\section*{The logarithmic two-body potential at order $m\alpha^5$}

\paragraph{Conventions.} Put $\hbar=c=1$ and $e^2=4\pi\alpha$. Two point particles have masses $m_1,m_2$, reduced mass $\mu$ and charges $e_1,e_2$. Write $g=e_1e_2/4\pi$, so that $g=-Z\alpha$ in a hydrogen-like ion and $g=\alpha$ for two electrons. With $\mathbf r=\mathbf r_1-\mathbf r_2$,
\begin{equation}
H_0=\frac{p_1^2}{2m_1}+\frac{p_2^2}{2m_2}+V,\qquad V=\frac gr .
\end{equation}
The state under study has energy $E$. Its matrix elements of relative position and momentum with an eigenstate $a$ are $\mathbf r_a$ and $\mathbf p_a$, and $\Delta_a=E_a-E$. Fourier transforms are $U(q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}U(r)$. For $|g|\ll1$ a cutoff $\lambda$ fits between the binding energy and the inverse size of the orbit: $\mu g^2\ll\lambda\ll\mu|g|$.

\paragraph{The result to be derived.} The spin-independent potential of order $g^2/m_1m_2$ is
\begin{equation}\label{main}
\delta V(q)=\frac{14}{3}\frac{g^2}{m_1m_2}\ln q+\text{const},\qquad
\delta V(r)=-\frac{7g^2}{6\pi m_1m_2r^3}\quad(r>0).
\end{equation}

\paragraph{Why the two forms agree.} With Euler's constant $\gamma$, define
\begin{equation}\label{P}
\mathcal P\frac1{r^3}=\lim_{b\to0}\left[\frac{\theta(r-b)}{r^3}+4\pi(\gamma+\ln b)\,\delta^3(\mathbf r)\right].
\end{equation}
For small $b$,
\begin{equation}
\int_b^\infty\frac{\sin qr}{qr^2}\,dr=\frac{\sin qb}{qb}-\mathrm{Ci}(qb)\to1-\gamma-\ln qb ,
\end{equation}
so \eqref{P} has the transform $4\pi(1-\ln q)$. Hence
\begin{equation}\label{FT}
\ln q\;\longleftrightarrow\;\delta^3(\mathbf r)-\frac1{4\pi}\mathcal P\frac1{r^3}.
\end{equation}
The constant in \eqref{main} is a contact term.

\section*{Route A: photon exchange in Coulomb gauge}

\paragraph{The vertices.} Particle $s$ couples to the transverse field through $-e_s\mathbf p_s\cdot\mathbf A/m_s$ and through the seagull term $e_s^2\mathbf A^2/2m_s$. Let $\Pi_{ij}=\delta_{ij}-k_ik_j/k^2$, $J_i=p_{1i}e^{i\mathbf k\cdot\mathbf r_1}$ and $K_j=p_{2j}e^{-i\mathbf k\cdot\mathbf r_2}$. The two time orders of one-photon exchange give
\begin{equation}\label{one}
\Delta E=\frac{4\pi g}{m_1m_2}\int\frac{d^3k}{(2\pi)^3\,2k}\,\Pi_{ij}
\left\langle J_i\frac1{E-H_0-k}K_j+K_j\frac1{E-H_0-k}J_i\right\rangle .
\end{equation}

\paragraph{Where retardation enters.} For $k>\lambda$ expand
\begin{equation}
\frac1{E-H_0-k}=-\frac1k+\frac{H_0-E}{k^2}-\dots
\end{equation}
The first term gives the instantaneous magnetic (Breit) interaction, of order $g^4$, which is counted separately. At $k\sim\mu|g|$ each further term brings a factor of order $|g|$, so the second term is the one of order $g^5$.

\paragraph{Where the second power of $g$ comes from.} In an eigenstate of $H_0$,
\begin{equation}\label{comm}
\langle J_i(H_0-E)K_j+K_j(H_0-E)J_i\rangle=\langle[J_i,[H_0,K_j]]\rangle
=-\langle e^{i\mathbf k\cdot\mathbf r}\partial_i\partial_jV\rangle .
\end{equation}
The kinetic energy drops out because its commutator with $K_j$ acts on particle 2 and commutes with $J_i$. The minus sign comes from $\nabla_2V=-\nabla_1V$. The transform of $-e^{i\mathbf k\cdot\mathbf r}\partial_i\partial_jV$ is $4\pi g\,k'_ik'_j/k'^2$, with $\mathbf k'=\mathbf q-\mathbf k$. If $\vartheta$ is the angle between $\mathbf k$ and $\mathbf q$, then $\Pi_{ij}k'_ik'_j=q^2\sin^2\vartheta$, and
\begin{equation}
\delta V_1(q)=\frac{(4\pi g)^2}{m_1m_2}\int_{k>\lambda}\frac{d^3k}{(2\pi)^3\,2k^3}\,\frac{q^2\sin^2\vartheta}{k'^2}.
\end{equation}

\paragraph{Reading off $8/3$.} The integral is dimensionless and converges at large $k$, so it is a function of $q/\lambda$. For $k\ll q$ the last factor becomes $\sin^2\vartheta$, with mean $2/3$, and the measure is $dk/4\pi^2k$. For $q\gg\lambda$, therefore,
\begin{equation}\label{V1}
\delta V_1(q)=\frac83\frac{g^2}{m_1m_2}\ln\frac q\lambda+\text{const}.
\end{equation}

\paragraph{Counting the double seagull.} A seagull creates two photons with polarisations $\boldsymbol\epsilon,\boldsymbol\epsilon'$ with amplitude $(e_s^2/m_s)\,\boldsymbol\epsilon\cdot\boldsymbol\epsilon'/\sqrt{4kk'}$, and the other seagull absorbs them. The factor $1/2$ for identical photons cancels the factor 2 for the time orders. The polarisation sum is $1+(\hat{\mathbf k}\cdot\hat{\mathbf k}')^2$, and to leading order the energy denominator is $-(k+k')$:
\begin{equation}
\delta V_2(q)=-\frac{(4\pi g)^2}{m_1m_2}\int_{k<\Lambda}\frac{d^3k}{(2\pi)^3}\,
\frac{1+(\hat{\mathbf k}\cdot\hat{\mathbf k}')^2}{4kk'(k+k')}.
\end{equation}
Here $\Lambda\gg q$ is the upper cutoff of the nonrelativistic theory. The integral converges at $k=0$ and $k'=0$, so it is a function of $q/\Lambda$. For $k\gg q$ the integrand is $1/4k^3$ and the measure is $k^2dk/2\pi^2$, whence
\begin{equation}\label{V2}
\delta V_2(q)=2\,\frac{g^2}{m_1m_2}\ln\frac q\Lambda+\text{const}.
\end{equation}
Replacing a seagull by two $\mathbf p\cdot\mathbf A$ vertices costs a factor $p^2/m_sk$, of order $|g|$ or less at $k\sim\mu|g|$. The sum of \eqref{V1} and \eqref{V2} has the coefficient $8/3+2=14/3$, which is \eqref{main}.

\paragraph{The photons below $\lambda$.} For these, replace the exponentials in \eqref{one} by 1 and put $\mathbf p_1=-\mathbf p_2=\mathbf p$. The angular mean of $\Pi_{ij}$ is $2\delta_{ij}/3$, which leaves
\begin{equation}
\frac{4g}{3\pi m_1m_2}\sum_a|\mathbf p_a|^2\int_0^\lambda\frac{k\,dk}{k+\Delta_a}.
\end{equation}
Write $k/(k+\Delta_a)=1-\Delta_a/(k+\Delta_a)$. The 1 completes the Breit interaction. The real part of the rest is
\begin{equation}\label{low}
\Delta E_{\rm low}=-\frac{4g}{3\pi m_1m_2}\sum_a|\mathbf p_a|^2\Delta_a\ln\frac{\lambda}{|\Delta_a|}.
\end{equation}
Since
\begin{equation}\label{rule}
\sum_a|\mathbf p_a|^2\Delta_a=\tfrac12\langle\nabla^2V\rangle=-2\pi g\langle\delta^3(\mathbf r)\rangle ,
\end{equation}
the $\ln\lambda$ in \eqref{low} cancels that in \eqref{V1}.

\section*{Route B: fluctuating paths in imaginary time}

\paragraph{Removing the field first.} In Feynman gauge the Euclidean photon propagator is $1/4\pi^2$ divided by the squared four-distance. Integrating out the field and keeping the mutual interaction gives the action
\begin{equation}
S=\sum_s\int d\tau\,\frac{m_s\dot{\mathbf r}_s^2}{2}
+\frac g\pi\iint d\tau\,d\tau'\,
\frac{1+\dot{\mathbf r}_1(\tau)\cdot\dot{\mathbf r}_2(\tau')}{(\tau-\tau')^2+|\mathbf r_1(\tau)-\mathbf r_2(\tau')|^2}.
\end{equation}
The kernel $1/\pi(\tau^2+r^2)$ has the time transform $e^{-|\omega|r}/r$. At $\omega=0$ this reproduces $V$.

\paragraph{The coupling of the fast motions.} Split each path into a slow part and a displacement $\mathbf u_s$ with frequencies $|\omega|>\lambda$. Hold the slow separation $\mathbf r$ fixed. Terms linear in $\mathbf u_s$ vanish, because a constant force has no fast component. The term that joins the particles is $g\int(d\omega/2\pi)\,u_{1i}(-\omega)D_{ij}u_{2j}(\omega)$, with
\begin{equation}
D_{ij}=(\omega^2\delta_{ij}-\partial_i\partial_j)\frac{e^{-|\omega|r}}{r}.
\end{equation}
The $\omega^2$ comes from the velocities and the derivatives from expanding the denominator. With $x=|\omega|r$, the two eigenvalues across $\mathbf r$ and the one along it are given by
\begin{equation}\label{eig}
\begin{aligned}
r^3D_\perp&=(1+x+x^2)e^{-x}=1+\tfrac12x^2-\tfrac23x^3+\dots,\\
r^3D_\parallel&=-2(1+x)e^{-x}=-2+x^2-\tfrac23x^3+\dots
\end{aligned}
\end{equation}

\paragraph{The potential as a zero-point energy.} Let $W_{ij}=\partial_i\partial_jV$. Up to a constant independent of $r$, the Gaussian integral over the $\mathbf u_s$ gives the energy
\begin{equation}
\int_\lambda^\infty\frac{d\omega}{2\pi}\,\ln\det
\begin{pmatrix}m_1\omega^2+W&gD\\ gD&m_2\omega^2+W\end{pmatrix}.
\end{equation}
The first order in $g$ vanishes for $r>0$, where $\operatorname{Tr}W=\nabla^2V=0$. At second order the $W^2$ terms are instantaneous and belong to the Coulomb problem. The mixed term of the logarithm is $-g^2\operatorname{Tr}D^2/m_1m_2\omega^4$. With $\operatorname{Tr}D^2=2D_\perp^2+D_\parallel^2$ it contributes
\begin{equation}\label{U}
U(r)=-\frac{g^2}{\pi m_1m_2r^3}\int_{\lambda r}^\infty f(x)\,dx,\qquad
f=\frac{3+6x+5x^2+2x^3+x^4}{x^4}\,e^{-2x}.
\end{equation}

\paragraph{The integral is elementary.} As differentiation confirms,
\begin{equation}\label{fin}
\int_\varepsilon^\infty f\,dx=e^{-2\varepsilon}\left(\frac1{\varepsilon^3}+\frac2{\varepsilon^2}+\frac1\varepsilon+\frac12\right)
=\frac1{\varepsilon^3}-\frac1\varepsilon+\frac76+O(\varepsilon).
\end{equation}

\paragraph{Why the powers are subtracted.} The $x^0$ terms of \eqref{eig} are the Coulomb interaction. The $x^2$ terms form $\omega^2(\delta_{ij}+\hat r_i\hat r_j)/2r$, the Breit interaction. Together they produce the singular part $3/x^4-1/x^2$ of $f$, whose integral is $1/\varepsilon^3-1/\varepsilon$. These powers are thus the fast-mode share of the Coulomb and Breit energies, which are counted separately. The $x^3$ term of $D$ is a multiple of the unit matrix and the Coulomb term is traceless, so $f$ has no $1/x$ term and no logarithm of $\lambda$ arises. What remains for $\lambda r\to0$ is $7/6$. Inserted in \eqref{U}, it gives the second form of \eqref{main}, and \eqref{FT} gives the first.

\paragraph{The slow modes.} The leading term of $D$ that is nonlocal in time is $-\tfrac23|\omega|^3\delta_{ij}$. It does not depend on $r$, so it applies to slow paths of any amplitude with $\lambda r\ll1$. To first order it shifts the energy by $-(2g/3\pi)\int_0^\lambda\omega^3C(\omega)\,d\omega$, where $C$ is the transform of $\langle\mathbf r_1(\tau)\cdot\mathbf r_2(0)\rangle$. The centre-of-mass and relative motions give
\begin{equation}
C=\frac3{(m_1+m_2)\omega^2}-\frac{\mu^2}{m_1m_2}\sum_a\frac{2\Delta_a|\mathbf r_a|^2}{\Delta_a^2+\omega^2}
=\frac2{m_1m_2}\sum_a\frac{\Delta_a|\mathbf p_a|^2}{\omega^2(\Delta_a^2+\omega^2)}.
\end{equation}
The last step uses $|\mathbf p_a|=\mu|\Delta_a||\mathbf r_a|$ and the Thomas--Reiche--Kuhn rule $\sum_a\Delta_a|\mathbf r_a|^2=3/2\mu$. The frequency integral gives $\ln(\lambda/|\Delta_a|)$, so \eqref{low} is recovered.

\paragraph{Finding $8/3$ and 2 again.} Write $D$ as its Coulomb term plus a remainder. Their cross term in $f$ is $[(6+6x+2x^2)e^{-x}-6]/x^4$. Its integral from $\varepsilon$ is $2[(1+\varepsilon)e^{-\varepsilon}-1]/\varepsilon^3$, with constant term $2/3$. The squared remainder supplies the other $1/2$ in \eqref{fin}. By \eqref{FT} these correspond to $8/3$ and 2.

The plateaus at small $\varepsilon=\lambda r$ in the figure show that no logarithm of $\lambda$ is left in the coefficient of $r^{-3}$. The upper curve is the integral \eqref{fin} with $1/\varepsilon^3-1/\varepsilon$ subtracted, and it levels off at $7/6$. It is the sum of the other two, the integrated cross term with its Breit part $-1/\varepsilon$ removed and the integrated squared remainder, which reach $2/3$ and $1/2$ for $\lambda r\ll1$.

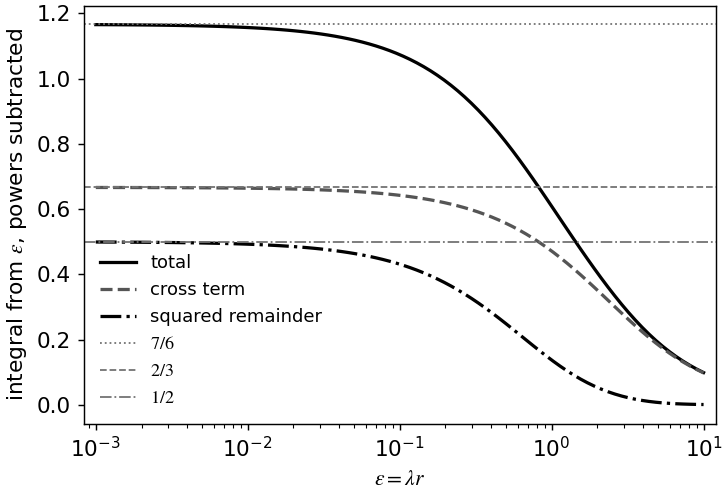

\section*{The operator at work}

\paragraph{The Salpeter shift for $l\ge1$.} Put $g=-Z\alpha$. The wave function vanishes at the origin, so contact terms drop out, \eqref{rule} is zero and \eqref{low} is independent of $\lambda$. Measuring energies in $\mu(Z\alpha)^2$ and lengths in $1/\mu Z\alpha$, define the Bethe logarithm
\begin{equation}\label{bethe}
\ln k_0(n,l)=\frac{n^3}{2}\sum_a\Delta_a^3|\mathbf r_a|^2\ln2|\Delta_a| .
\end{equation}
In the same units $\langle r^{-3}\rangle=2/[n^3l(l+1)(2l+1)]$. The sum of \eqref{low} and $\langle\delta V\rangle$ is
\begin{equation}\label{salp}
\Delta E_{nl}=-\frac{\mu^3(Z\alpha)^5}{\pi m_1m_2n^3}\left[\frac83\ln k_0(n,l)+\frac{7}{3l(l+1)(2l+1)}\right].
\end{equation}
The second term in the bracket is $7/18$ for $nP$ and $7/90$ for $nD$.

\paragraph{Evaluating the Bethe logarithm.} With radial functions $R_{nl}$, the sum of $|\mathbf r_a|^2$ over the shell $\nu$ is
\begin{equation}
w_\nu=\sum_{l'=l\pm1}\frac{\max(l,l')}{2l+1}\left(\int_0^\infty R_{nl}R_{\nu l'}\,r^3dr\right)^2 .
\end{equation}
For the nodeless states $2P$ and $3D$ the integrals are $\sigma$-derivatives of $\int_0^\infty r^{\eta-1}e^{-\sigma r}{}_1F_1(\beta;\eta;tr)\,dr=\Gamma(\eta)\sigma^{\beta-\eta}(\sigma-t)^{-\beta}$. For $\nu\ne n$ they give
\begin{equation}
w_\nu=\frac{G_n(\nu^{-2})}{\nu^3}\left(\frac{\nu-n}{\nu+n}\right)^{2\nu},\qquad
\Delta_\nu=\frac1{2n^2}-\frac1{2\nu^2},
\end{equation}
\begin{equation}
G_2(y)=\frac{2^{15}(11-12y)}{3(1-4y)^7},\qquad
G_3(y)=\frac{2^{12}3^7(1-y)(11-45y)}{5(1-9y)^9}.
\end{equation}
The shell $\nu=n$ has $\Delta_\nu=0$ and adds nothing to \eqref{bethe}. For continuum states of energy $\kappa^2/2$, the continuation $\nu\to i/\kappa$ with Coulomb normalisation gives
\begin{equation}
dw=G_n(-\kappa^2)\,\frac{e^{-(4/\kappa)\arctan n\kappa}}{1-e^{-2\pi/\kappa}}\,\kappa\,d\kappa,\qquad
\Delta=\frac1{2n^2}+\frac{\kappa^2}2 .
\end{equation}
These weights make the sum of $\Delta^3w$ vanish, as \eqref{rule} requires. For hydrogen, with $Z=1$ and the electron and proton masses, \eqref{salp} gives the following shifts, divided by Planck's constant.

\begin{center}
\begin{tabular}{lcccc}
Level & $\ln k_0$ & Bethe term (kHz) & $\langle\delta V\rangle$ (kHz) & Total (kHz)\\
\hline
$2P$ & -0.030017 & 4.428 & -21.511 & -17.084\\
$3D$ & -0.005232 & 0.229 & -1.275 & -1.046
\end{tabular}
\end{center}

In both levels the attractive $r^{-3}$ potential outweighs the positive Bethe term.

\paragraph{Why two electrons have $\tfrac{14}{3}\ln\alpha$.} Let two electrons of mass $m$ be bound to a fixed nucleus of charge $Z$. The nuclear potential has no mixed derivative in $\mathbf r_1$ and $\mathbf r_2$, so \eqref{comm} is unchanged. Once each electron also reabsorbs its own photons, the dipole coupling involves $\mathbf P=\mathbf p_1+\mathbf p_2$, which commutes with $1/r_{12}$. The cutoff $\lambda$ therefore drops out of the electron--electron term, and the remaining scale in the logarithm is $\Lambda\sim m$. In atomic units $\ln(q/m)$ becomes $\ln\alpha+\ln q$, and \eqref{FT} fixes the coefficients of $\ln\alpha\,\delta^3(\mathbf r_{12})$ and $\mathcal P(1/r_{12}^3)$.

Take as premises from relativistic matching the one-loop electron--nucleus Lamb term and the Araki--Sucher singlet constant $164/15$, which goes with definition \eqref{P} in atomic units. The singlet shift in hartree is then
\begin{equation}
\begin{aligned}
E_5=\alpha^3\Big\{&\frac{4Z}{3}\Big[\frac{19}{30}+\ln\alpha^{-2}-\ln k_0\Big]\sum_{s=1}^2\langle\delta^3(\mathbf r_s)\rangle\\
&+\Big(\frac{164}{15}+\frac{14}{3}\ln\alpha\Big)\langle\delta^3(\mathbf r_{12})\rangle
-\frac7{6\pi}\Big\langle\mathcal P\frac1{r_{12}^3}\Big\rangle\Big\}.
\end{aligned}
\end{equation}
Here $\ln k_0$ is the mean of $\ln2|\Delta_a|$ with weights $|\mathbf P_a|^2\Delta_a$, and $\Delta_a$ is in hartree.

\section*{What each route assumes}

\paragraph{Both routes.} The particles are nonrelativistic point charges with $|g|\ll1$, and $\mu g^2\ll\lambda\ll\mu|g|$. The terms kept are spin independent and arise from the mutual interaction, so the self-energies are separate from \eqref{salp}. Neither route fixes the contact constant, which involves momenta of the order of the masses.

\paragraph{Route A.} The transverse field is treated by perturbation theory in Coulomb gauge, about an eigenstate of $H_0$. The resolvent is expanded in $(H_0-E)/k$ above $\lambda$, and the dipole approximation is used below it. The logarithms are extracted for $\lambda\ll q\ll\Lambda$. This route also gives the contact term in $\ln\lambda$.

\paragraph{Route B.} The slow separation is fixed during a fast fluctuation, and $r>0$. The Gaussian expansion needs $\langle\mathbf u_s^2\rangle=3/\pi m_s\lambda\ll r^2$, and the expansion of the determinant needs $|g|/m_s\lambda^2r^3\ll1$. At $r\sim1/\mu|g|$ both follow from $\lambda\gg\mu g^2$. For an excited state, the terms with $\Delta_a<0$ are defined by continuation in $\Delta_a$, and the real part is the level shift.